\section{Groove pinning and the stagnant grain size of a film}

Let $\gamma_b$ be the energy per area of a grain boundary, $\gamma_s$ that of the free surface, and $m=\gamma_b/\gamma_s$. A boundary that steadily drags a surface-diffusion groove meets the surface tilted from the normal by
\begin{equation}
\theta_c=\frac{m}{6}=\frac{\gamma_b}{6\gamma_s},
\label{eq:tilt}
\end{equation}
whatever its speed. In a film of thickness $h$ with grooves on both faces, steady migration therefore requires an in-plane radius of curvature below
\begin{equation}
R^*=\frac{h}{2\theta_c}=\frac{3h\gamma_s}{\gamma_b}.
\label{eq:rstar}
\end{equation}
This page derives both results to leading order in $m$, and then finds how a boundary with $R\gg R^*$ comes to rest.

\subsection{Premises and conventions}

\begin{enumerate}
\item Both energies are isotropic, and $m\ll1$, so all surface slopes are small.
\item The surface changes shape by surface diffusion alone. There is no evaporation, no deposition and no diffusion flux along the grain boundary.
\item The three interfaces that meet at the groove root are in local force balance, and the chemical potential is continuous across the root.
\item A boundary element moves along its normal at a speed $K$ times the sum of its two principal curvatures. Here $K=M\gamma_b$, with $M$ the boundary mobility.
\item The grooves are shallow compared with $h$ and narrow compared with the in-plane radius $R$. Near the root the surface is then a profile in one coordinate.
\end{enumerate}

The coordinate $x$ lies in the film plane and points toward the centre of in-plane curvature, which is the direction in which that curvature pulls the boundary. The height of the upper surface above its flat level is $y(x,t)$. The tilt $\theta$ is positive when the boundary runs forward, toward $+x$, as one goes down from the root into the film. The groove then lags behind the interior of the boundary. The lower face is the mirror image.

\subsection{Surface diffusion}

For small slopes the chemical potential of a surface atom, relative to a flat surface, is $\mu=-\gamma_s\Omega\,y_{xx}$, where $\Omega$ is the atomic volume. With surface diffusivity $D_s$ and $\nu$ mobile atoms per area, the flux of atoms is
\begin{equation}
J=-\frac{D_s\nu}{k_BT}\,\mu_x=\frac{D_s\nu\gamma_s\Omega}{k_BT}\,y_{xxx}.
\end{equation}
Conservation of volume, $y_t=-\Omega J_x$, gives
\begin{equation}
y_t=-B\,y_{xxxx},\qquad B=\frac{D_s\nu\gamma_s\Omega^2}{k_BT}.
\label{eq:diff}
\end{equation}

\subsection{Force balance at the root}

Let $s_+$ and $s_-$ be the surface slopes just ahead of and just behind the root. To second order, the unit vectors that leave the root along the two surfaces are $(1-s_+^2/2,\;s_+)$ and $(-1+s_-^2/2,\;-s_-)$. The one that leaves along the boundary is $(\theta,-1)$ to first order. The vertical and horizontal balances are
\begin{align}
\gamma_s(s_+-s_-)&=\gamma_b,\\
\gamma_b\theta&=\frac{\gamma_s}{2}\left(s_+^2-s_-^2\right).
\end{align}
The first line fixes the slope jump. Factoring the second as $(s_+-s_-)(s_++s_-)$ and inserting the first gives
\begin{equation}
s_+-s_-=m,\qquad \theta=\frac{s_++s_-}{2}.
\label{eq:balance}
\end{equation}
The tilt is thus the mean slope at the root. A symmetric groove has $s_-=-s_+$ and no tilt. Motion makes the groove asymmetric, and the next step finds by how much.

\subsection{The steadily dragged groove}

Let the root move at constant speed $v>0$, and let $y=Y(\xi)$ with $\xi=x-vt$, so that the root is at $\xi=0$. Equation (\ref{eq:diff}) becomes
\begin{equation}
Y''''=k^3Y',\qquad k=\left(\frac{v}{B}\right)^{1/3}.
\end{equation}
One integration on each side of the root gives $Y'''=k^3Y+c_\pm$. Far ahead the surface is flat at $Y=0$, so $c_+=0$. The two surfaces meet at the root, so $Y$ is continuous there. The boundary carries no flux, so $Y'''$ is continuous too. Hence $c_-=c_+=0$, and on both sides
\begin{equation}
Y'''=k^3Y.
\end{equation}
Its solutions are $e^{kr\xi}$ with $r^3=1$, that is, $r=1$ or $r=-\tfrac12\pm\tfrac{\sqrt3}{2}i$.

\textbf{Behind the root} ($\xi<0$) the profile must stay bounded as $\xi\to-\infty$. This leaves $r=1$:
\begin{equation}
Y=A\,e^{k\xi},\qquad Y(0)=A,\quad s_-=kA,\quad Y''(0^-)=k^2A.
\end{equation}

\textbf{Ahead of the root} ($\xi>0$) the profile must decay as $\xi\to\infty$. This leaves the two complex roots. They satisfy $r^2+r+1=0$, so every combination of them obeys
\begin{equation}
Y''+kY'+k^2Y=0.
\label{eq:ahead}
\end{equation}
Continuity of the chemical potential means that $Y''$ is continuous, so $Y''(0^+)=k^2A$. Also $Y(0)=A$. Equation (\ref{eq:ahead}) at the root then reads $k^2A+ks_++k^2A=0$, which gives $s_+=-2kA$.

The slope jump $s_+-s_-=-3kA$ must equal $m$. Therefore
\begin{equation}
A=-\frac{m}{3k},\qquad s_+=\frac{2m}{3},\qquad s_-=-\frac{m}{3}.
\label{eq:slopes}
\end{equation}
The complete profile is
\begin{equation}
Y=\begin{cases}
-\dfrac{m}{3k}\,e^{k\xi}, & \xi<0,\\
-\dfrac{2m}{3k}\,e^{-k\xi/2}\cos\!\left(\dfrac{\sqrt3}{2}k\xi+\dfrac{\pi}{3}\right), & \xi>0.
\end{cases}
\end{equation}
The mean of the two slopes in (\ref{eq:slopes}) is $m/6$, and with (\ref{eq:balance}) this is the tilt (\ref{eq:tilt}).

The speed enters through $k$ alone. It sets the width $1/k$ and the depth $m/(3k)$ of the groove. Depth and width scale together, so the slopes and the tilt do not depend on $v$. A faster boundary drags a smaller groove of the same shape.

The surface rises more steeply ahead of the root than behind it, and only ahead does it form a ridge above the flat level. The profiles are drawn for speeds $v$ and $8v$ at the same $m$ and $B$, with both axes scaled by the $k$ of the slower boundary. The eightfold speed halves the width and the depth of the groove and leaves the slopes at the root unchanged.

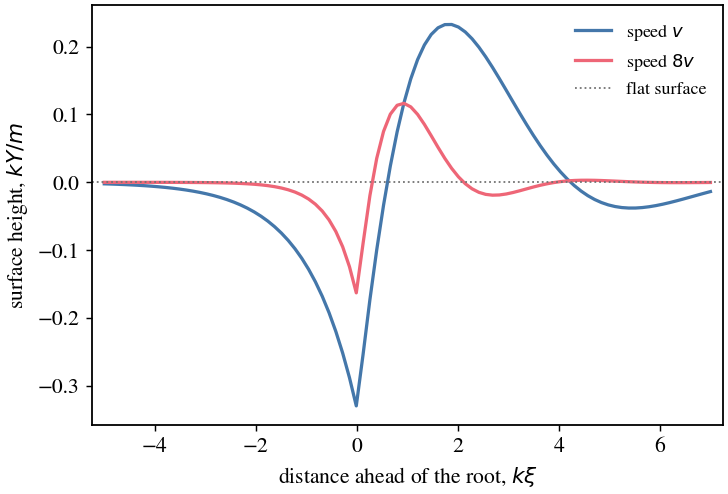

\subsection{The boundary through the thickness}

Let $z$ run from $-h/2$ to $h/2$ across the film, and let the boundary be at $x=X(z)+vt$ with small slope $X'$. Its in-plane curvature contributes $1/R$ and its through-thickness curvature contributes $X''$, so premise 4 gives
\begin{equation}
v=K\left(\frac1R+X''\right).
\end{equation}
All heights move at the same $v$, so $X''$ is constant. Mirror symmetry requires $X'(0)=0$, and the tilt at the upper root requires $X'(h/2)=-\theta$. Hence $X''=-2\theta/h$ and
\begin{equation}
v=K\left(\frac1R-\frac{2\theta}{h}\right).
\label{eq:v}
\end{equation}
The boundary bows forward between its two lagging roots, and this bow pulls it back.

For steady drag $\theta=\theta_c$, so
\begin{equation}
v=K\left(\frac1R-\frac1{R^*}\right),
\label{eq:vsteady}
\end{equation}
with $R^*$ from (\ref{eq:rstar}). A positive speed requires $R<R^*$. For $R>R^*$ the assumption $v>0$ leads to $v<0$, a contradiction. Steady backward motion fails as well: reversing $v$ reverses the tilt to $-\theta_c$, and (\ref{eq:v}) then gives a positive speed.

\subsection{How sharp the threshold is}

Equation (\ref{eq:vsteady}) treats the groove as steady although $R$ changes as the boundary moves. This requires that $v$ change little while the boundary advances by one groove width $1/k$. From (\ref{eq:vsteady}), $|dv/dR|/v=1/[R(1-R/R^*)]$, so the condition is
\begin{equation}
\frac1k\ll R\left(1-\frac{R}{R^*}\right).
\label{eq:cond}
\end{equation}
It also ensures premise 5. The groove is narrower than $R$, and its depth $m/(3k)$ is much less than $mR/3$, which is below $h$ for $R<R^*$.

Near the threshold write $\varepsilon=1-R/R^*$. Then $v\simeq K\varepsilon/R^*$ and $1/k\simeq(BR^*/K\varepsilon)^{1/3}$, and (\ref{eq:cond}) becomes
\begin{equation}
\varepsilon\gg\varepsilon_0=\left(\frac{B}{KR^{*2}}\right)^{1/4}.
\label{eq:eps}
\end{equation}
The steady law thus locates the threshold to a relative width of order $\varepsilon_0$.

\subsection{How a boundary beyond the threshold comes to rest}

Let the root follow any path $X_r(t)$, starting at $t=0$ on a flat surface. The slope jump $m$ puts a term $m\,\delta(x-X_r)$ into $y_{xx}$. The chemical potential contains $y_{xx}$ without this term, so for all $x$
\begin{equation}
y_t=-B\,y_{xxxx}+Bm\,\delta''(x-X_r(t)).
\end{equation}
With $\hat y(q,t)=\int y\,e^{-iqx}dx$ the solution is
\begin{equation}
\hat y=-Bm\,q^2\int_0^t e^{-iqX_r(t')}\,e^{-Bq^4(t-t')}\,dt'.
\label{eq:yhat}
\end{equation}
At a jump the inverse transform of $iq\hat y$ gives the mean of the two slopes, which is $\theta$. Hence
\begin{equation}
\theta=\frac{Bm}{\pi}\int_0^t\!dt'\int_0^\infty\! q^3\sin\!\big(q[X_r(t)-X_r(t')]\big)\,e^{-Bq^4(t-t')}\,dq.
\label{eq:memory}
\end{equation}

\textbf{Check on steady drag.} Put $X_r=vt$ and let the motion have lasted forever. The time integral gives $qv/(B^2q^8+q^2v^2)$, and
\begin{equation}
\theta=\frac{m}{\pi}\int_0^\infty\frac{Bv\,q^2\,dq}{B^2q^6+v^2}=\frac{m}{\pi}\cdot\frac{\pi}{6}=\frac m6,
\end{equation}
where the substitution $w=Bq^3/v$ does the integral. This confirms (\ref{eq:tilt}) by a second route.

\textbf{No root at perfect rest.} If $X_r$ is constant, (\ref{eq:memory}) gives $\theta=0$, and (\ref{eq:v}) then gives $v=K/R>0$. A root beyond the threshold must therefore creep.

\textbf{The creep law.} When $v/K\ll1/R$, equation (\ref{eq:v}) fixes the tilt at $\theta=h/(2R)$, which equals $mR^*/(6R)$. Take this tilt as constant and try $X_r=a(Bt)^{1/4}$. With $s=t'/t$, the sine in (\ref{eq:memory}) has the argument $q\,a(Bt)^{1/4}(1-s^{1/4})$. Since $1-s^{1/4}\le(1-s)^{1/4}$, and the exponential limits $q$ to the order of $[Bt(1-s)]^{-1/4}$, the argument is of order $a$ or less. To leading order in $a$ the sine is replaced by its argument. With
\begin{equation}
\int_0^\infty q^4e^{-bq^4}dq=\frac{\Gamma(5/4)}{4\,b^{5/4}},\qquad b=Bt(1-s),
\end{equation}
all powers of $t$ cancel, which confirms the trial form:
\begin{equation}
\theta=\frac{m\,a\,\Gamma(5/4)}{4\pi}\int_0^1\frac{1-s^{1/4}}{(1-s)^{5/4}}\,ds .
\end{equation}
Integration by parts turns the last integral into $-4+\int_0^1 s^{-3/4}(1-s)^{-1/4}ds=\pi\sqrt2-4$. Thus
\begin{equation}
\theta=C\,m\,a,\qquad C=\frac{\Gamma(5/4)\,(\pi\sqrt2-4)}{4\pi},
\end{equation}
and, for $R\gg R^*$,
\begin{equation}
X_r=\frac{R^*}{6CR}\,(Bt)^{1/4}.
\label{eq:creep}
\end{equation}
The speed falls as $t^{-3/4}$ and tends to zero. This is the sense in which the boundary stalls. Setting $X_r(t)-X_r(t')$ to zero in the inverse transform of (\ref{eq:yhat}) gives the groove depth to the same order,
\begin{equation}
d=\frac{\Gamma(3/4)}{\pi}\,m\,(Bt)^{1/4},
\label{eq:depth}
\end{equation}
and premise 5 limits the creep law to times for which $d\ll h$ and $(Bt)^{1/4}\ll R$.

\subsection{From radius to grain size}

An isolated circular grain of radius $R$ shrinks steadily if its diameter is below $2R^*$, and stalls if its diameter is well above that. In a film of grain size $D$ whose boundaries have in-plane radii $\beta D$, with $\beta$ set by the shape of the grain network, (\ref{eq:rstar}) gives the stagnant size
\begin{equation}
D^*=\frac{R^*}{\beta}=\frac{3h}{\beta}\,\frac{\gamma_s}{\gamma_b}.
\end{equation}
It is proportional to the thickness and contains neither $B$ nor $K$. Within these premises, a higher mobility raises the steady speed (\ref{eq:vsteady}) at a given radius below the threshold but leaves the stagnant size as it is. Faster surface diffusion changes neither this speed nor the stagnant size.

\subsection{Numerical illustration: a membrane 100 nm thick}

Consider a model of a free-standing Cu membrane, 100 nm thick, in a reducing ambient. The ambient enters as the premise that both faces are free of oxide and groove by surface diffusion. The model has the assumed energies $\gamma_s=$ 1.7 J/m$^2$ and $\gamma_b=$ 0.6 J/m$^2$, and the assumed kinetic coefficients $B=$ 10000 nm$^4$/s and $K=$ 10000 nm$^2$/s. The results below belong to this model and are not measured properties of copper.

\textbf{Threshold.} The energy ratio is $m=$ 0.353. The dragging tilt is $\theta_c=$ 0.0588 rad, or 3.37 degrees, and the threshold radius is
\begin{equation}
R^*=\frac{3h\gamma_s}{\gamma_b}=\text{850 nm}.
\end{equation}
Its relative width from (\ref{eq:eps}) is $\varepsilon_0=$ 0.034.

\textbf{Below the threshold.} A boundary with $R=$ 500 nm moves at 8.24 nm/s by (\ref{eq:vsteady}). Its groove has the width $1/k=$ 10.7 nm and the depth 1.26 nm. The left side of (\ref{eq:cond}) is 0.052 times the right side, so the steady solution applies.

\textbf{Above the threshold.} A boundary with $R=$ 10000 nm needs a tilt of 0.0050 rad to balance its in-plane curvature, which is less than $\theta_c$. By (\ref{eq:creep}) its root has crept 21.9 nm after 600 s, and its speed has fallen to 0.00915 nm/s. The groove depth from (\ref{eq:depth}) is then 6.81 nm. The ratio of $v/K$ to $1/R$ is 0.0091, which supports the constant tilt used for the creep law. In this model the boundary with the smaller radius keeps migrating, and the one with the larger radius is held by its grooves.